# Four shell energies and a missing electron number

**Student:** I have four energies from a sodium calculation, and the line with the number of electrons is missing. You say the energies fix that number and also bear on whether a Hartree–Fock minimiser exists. I doubt both.

**Lecturer:** Then let us state what was computed. We use atomic units, with lengths in bohr and energies in hartree. The nucleus is fixed at the origin with charge $Z=$ 11, and the Hamiltonian is nonrelativistic. There are $N$ electrons, with $N$ unknown. Of these, $N-1$ occupy fixed orthonormal spin orbitals inside a ball about the nucleus. The last one sits in a spherical shell outside that ball,
$$u_R(\mathbf x)=R^{-3/2}g(\mathbf x/R),\qquad \int|g|^2=1,\qquad \int\frac{|g|^2}{|\mathbf x|}=1 .$$
The last condition defines $R$ as $1/\langle 1/r\rangle$. The shape number $c=\tfrac12\int|\nabla g|^2$ is unknown too. Here $D(R)$ is the energy with the shell electron minus the energy of the core alone. The data are made up for this exercise and rounded to three decimals.

| $R$ (bohr) | $D$ (hartree) |
|---|---|
| 6 | −0.034 |
| 9 | −0.089 |
| 14 | −0.088 |
| 24 | −0.065 |

## From energies to parameters

**Student:** The core has its own complicated density. How can two numbers describe $D$?

**Lecturer:** Take the terms one by one. Scaling gives the kinetic energy $c/R^2$ and the nuclear attraction $-Z/R$. By Newton's theorem, the potential of the spherical shell is constant inside it and equals $\langle1/r\rangle=1/R$. Each core electron therefore adds $1/R$, whatever the shape of its orbital. Exchange vanishes because the shell and the core orbitals have disjoint supports. Hence
$$D(R)=\frac{c}{R^2}-\frac{q}{R},\qquad q=Z-(N-1)=Z-N+1 .$$

**Student:** Two unknowns, four data. I could pick two rows and solve.

**Lecturer:** You could, but let us use all four. All data carry the same rounding bound, so we give them equal weight. Put $x_k=1/R_k$, $S_m=\sum_k x_k^m$ and $P_m=\sum_k x_k^mD_k$. Minimising $\sum_k(D_k-cx_k^2+qx_k)^2$ gives
$$S_4c-S_3q=P_2,\qquad S_3c-S_2q=P_1,$$
and with $\Delta=S_2S_4-S_3^2$,
$$\hat c=\frac{S_2P_2-S_3P_1}{\Delta},\qquad \hat q=\frac{S_3P_2-S_4P_1}{\Delta}.$$
The data yield $\hat q=$ 2.00 and $\hat c=$ 10.8.

**Student:** A charge near an integer proves nothing until I know the error.

**Lecturer:** Agreed. The radii are taken as error-free, and rounding shifts each energy by some $\delta_k$ with $|\delta_k|\le\eta=$ 0.0005 hartree. The estimate is linear in the data, so
$$\hat q-q=\sum_kG_k\delta_k,\qquad G_k=\frac{x_k(S_3x_k-S_4)}{\Delta},\qquad |\hat q-q|\le\eta\sum_k|G_k| .$$
The bound is reached when every $\delta_k$ has size $\eta$ and the sign of $G_k$. Its value is 0.017. The same argument with weights $x_k(S_2x_k-S_3)/\Delta$ bounds the error of $\hat c$ by 0.12.

**Student:** Why not add the errors in quadrature?

**Lecturer:** That needs an assumption about their distribution and correlations. The worst-case bound needs neither. The interval it leaves for $q$ contains one integer, 2. Since $Z$ and $N$ are integers, $q$ equals that integer, and
$$N=Z+1-q .$$
This gives $N=$ 10. The calculation describes the cation Na$^+$.

**Student:** So the charge now has no error. Does that help with $c$?

**Lecturer:** Yes. With $q$ fixed, the least-squares condition has one unknown:
$$\hat c=\frac{P_2+qS_3}{S_4},\qquad |\hat c-c|\le\eta\,\frac{S_2}{S_4}.$$
We get $c=$ 10.78 with an error of at most 0.025, a smaller bound than before. The fitted curve also reproduces all four entries to within $\eta$, so the data are compatible with the model.

The curve for $q=$ 2 follows all four data points, while those for the neighbouring integers, 1 and 3, miss every one. Plotted is $D(R)=c/R^2-q/R$ with $q$ held fixed on each curve and $c$ fitted to the four energies by least squares, which gives $c=$ 4.02, 10.8 and 17.5 in order of increasing $q$.

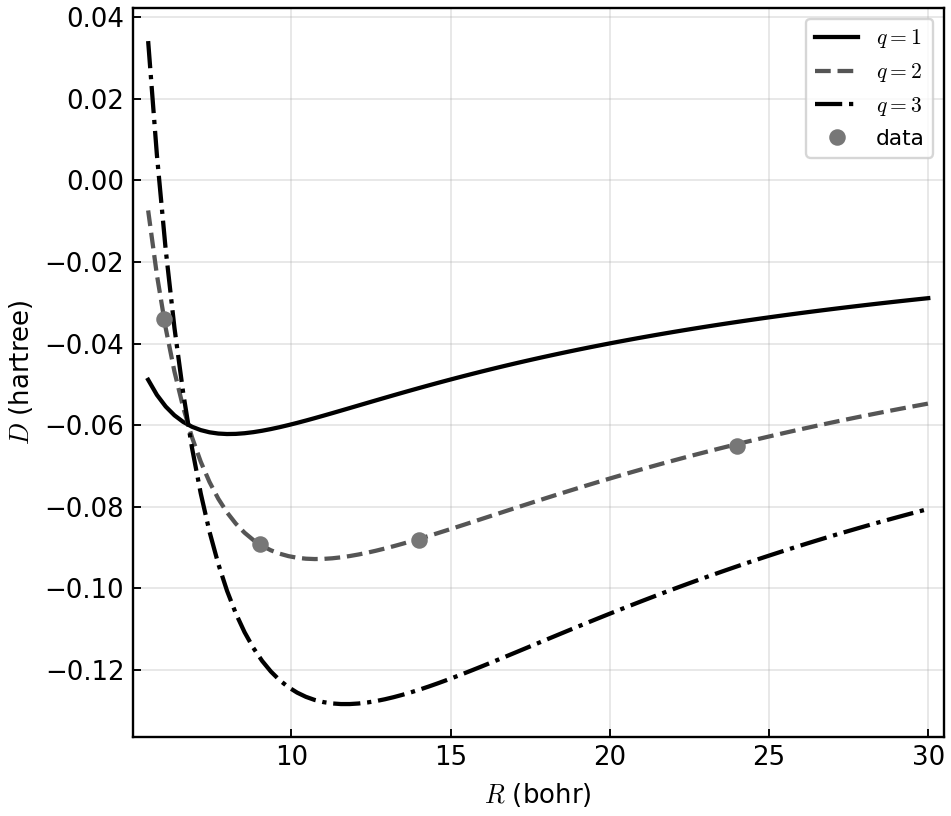

**Student:** And the best shell?

**Lecturer:** Setting $D'(R)=0$ gives
$$R_*=\frac{2c}{q},\qquad D(R_*)=-\frac{q^2}{4c}.$$
Here $R_*=$ 10.78 bohr, with an error of at most $2\,\delta c/q=$ 0.025 bohr, where $\delta c$ is the bound on the error of $c$. This radius exceeds the smallest one in the table, so that shell also lies outside the ball. The energy is −0.0928 hartree. Since $1/c$ changes most when $c$ is lowered, its error is at most
$$\frac{q^2}{4}\left(\frac1{\hat c-\delta c}-\frac1{\hat c}\right),$$
which is 2.1 × 10⁻⁴ hartree.

## From a negative shell energy to a minimiser

**Student:** Fine, you lowered the energy of one chosen core. An infimum may still not be attained. Electrons could drift to infinity along a minimising sequence.

**Lecturer:** That is the right objection. The inferred sign $q>0$, which means $N<Z+1$, is what answers it. We now drop the fixed core and let all $N$ spin orbitals $\varphi_i$ vary, each with finite kinetic energy. With $h=-\tfrac12\nabla^2-Z/r$,
$$E=\sum_i\langle\varphi_i,h\varphi_i\rangle+\tfrac12\sum_{i,j}(J_{ij}-K_{ij}),$$
where $J_{ij}$ and $K_{ij}$ are the Coulomb and exchange integrals. Hartree–Fock demands that the overlap matrix $M_{ij}=\langle\varphi_i,\varphi_j\rangle$ be the identity. We relax this to $0\le M\le1$.

**Student:** Could the energy then run to $-\infty$?

**Lecturer:** No. With $x,y$ denoting position and spin, the repulsion is
$$\tfrac14\sum_{i,j}\iint\frac{|\varphi_i(x)\varphi_j(y)-\varphi_j(x)\varphi_i(y)|^2}{|\mathbf x-\mathbf y|}\ge0 .$$
The one-electron part is at least the sum of the $N$ lowest hydrogenic levels, because $\gamma=\sum_i|\varphi_i\rangle\langle\varphi_i|$ obeys $0\le\gamma\le1$ and has trace at most $N$. For Na$^+$ the levels $n=1,2$, with degeneracy $2n^2$ and energy $-Z^2/(2n^2)$, are filled. Thus $E\ge-2Z^2=$ −242 hartree.

Gradients stay bounded too. The lowest level of $-\tfrac14\nabla^2-Z/r$ is $-Z^2$, so
$$E\ge\tfrac14\sum_i\|\nabla\varphi_i\|^2-NZ^2 .$$

**Student:** Bounded sequences have weak limits. But weak limits can lose norm.

**Lecturer:** The relaxed problem permits that loss. Take a relaxed minimising sequence and a subsequence that converges weakly in $H^1$, strongly in $L^2$ on every ball, and almost everywhere. Then:

1. The kinetic energy of the limit is no larger than the limit inferior, by weak lower semicontinuity.
2. The nuclear attraction converges. On a ball this follows from strong convergence and Hardy's inequality $\|f/r\|\le2\|\nabla f\|$. Outside radius $L$ each orbital contributes at most $Z/L$.
3. The repulsion has a nonnegative integrand, so Fatou's lemma gives the same inequality as for the kinetic energy.
4. For any coefficients, $\|\sum_i a_i\varphi_i\|^2\le\sum_i|a_i|^2$ survives the weak limit, so $M\le1$ still holds.

The limit is therefore a minimiser of the relaxed problem.

**Student:** Of the relaxed problem. You may have an ion with half an electron missing.

**Lecturer:** Suppose so. A unitary mixing of the orbitals leaves $\gamma$ and $E$ unchanged and makes $M$ diagonal. Write $\varphi_i=\sqrt{n_i}\,u_i$ with orthonormal $u_i$ and $0\le n_i\le1$. Since $J_{kk}=K_{kk}$, no term in $n_k^2$ remains:
$$E=E_k'+n_k\langle u_k,F_ku_k\rangle,\qquad F_k=h+\sum_{j\ne k}n_j(\hat J_j-\hat K_j).$$
Here $E_k'$ is the energy of the other orbitals, and $\hat J_j,\hat K_j$ are the Coulomb and exchange operators of $u_j$. Let $e_k$ be the infimum of $\langle u,F_ku\rangle$ over unit $u$ orthogonal to the other $u_j$. It is finite because $F_k\ge h$. If $e_k<0$ and $n_k<1$, then
$$E\ge E_k'+n_ke_k>E_k'+e_k .$$
Some fully occupied $u$ would then give an energy below $E$, contradicting minimality. So $e_k<0$ forces $n_k=1$.

**Student:** You need $e_k<0$ for orbitals that no longer stop at a ball. Your shell may overlap them and fail to be orthogonal.

**Lecturer:** So use several shells. Choose $N$ smooth, normalised, spherical functions of one spin, with disjoint supports away from the origin, and scale them all by $R$. Orthogonality to the other $N-1$ orbitals imposes $N-1$ linear conditions on $N$ coefficients. A unit combination $u$ survives, and its density is spherical. Let $C$ be the largest kinetic energy and $b>0$ the smallest $\langle1/r\rangle$ among the unscaled functions. Disjoint supports remove the cross terms, so $u$ has kinetic energy at most $C/R^2$ and $\langle1/r\rangle\ge b/R$.

**Student:** And the overlap with the core density?

**Lecturer:** Newton's theorem bounds the potential of a spherical density at every point by $\langle1/r\rangle$. The other orbitals have total occupation at most $N-1$, and $-\hat K_j\le0$ can be dropped from an upper bound. Hence
$$e_k\le\langle u,F_ku\rangle\le\frac{C}{R^2}-\frac{(Z-N+1)\,b}{R},$$
which is negative for $R>C/[b(Z-N+1)]$. This uses $Z-N+1>0$, the sign we read from the data.

**Student:** Then every $n_k$ is one, and the relaxed minimiser is orthonormal.

**Lecturer:** And the relaxed infimum cannot exceed the Hartree–Fock infimum, since the relaxed set is larger. Our orthonormal minimiser therefore attains both. Stationarity lets us mix its orbitals into canonical ones with $Fu_k=\varepsilon_ku_k$, where $F=h+\sum_j(\hat J_j-\hat K_j)$. The self-term vanishes on $u_k$, and minimality in $u_k$ gives
$$\varepsilon_k=\langle u_k,F_ku_k\rangle=e_k<0 .$$

**Student:** So the four energies gave me $q$, $q$ gave me $N$, and the sign of $q$ keeps the last electron from leaving.

**Lecturer:** Yes. For integer $N\ge1$ with $N<Z+1$, a Hartree–Fock minimiser exists and all its occupied orbital energies are negative. Na$^+$ satisfies this condition with $Z-N+1=$ 2.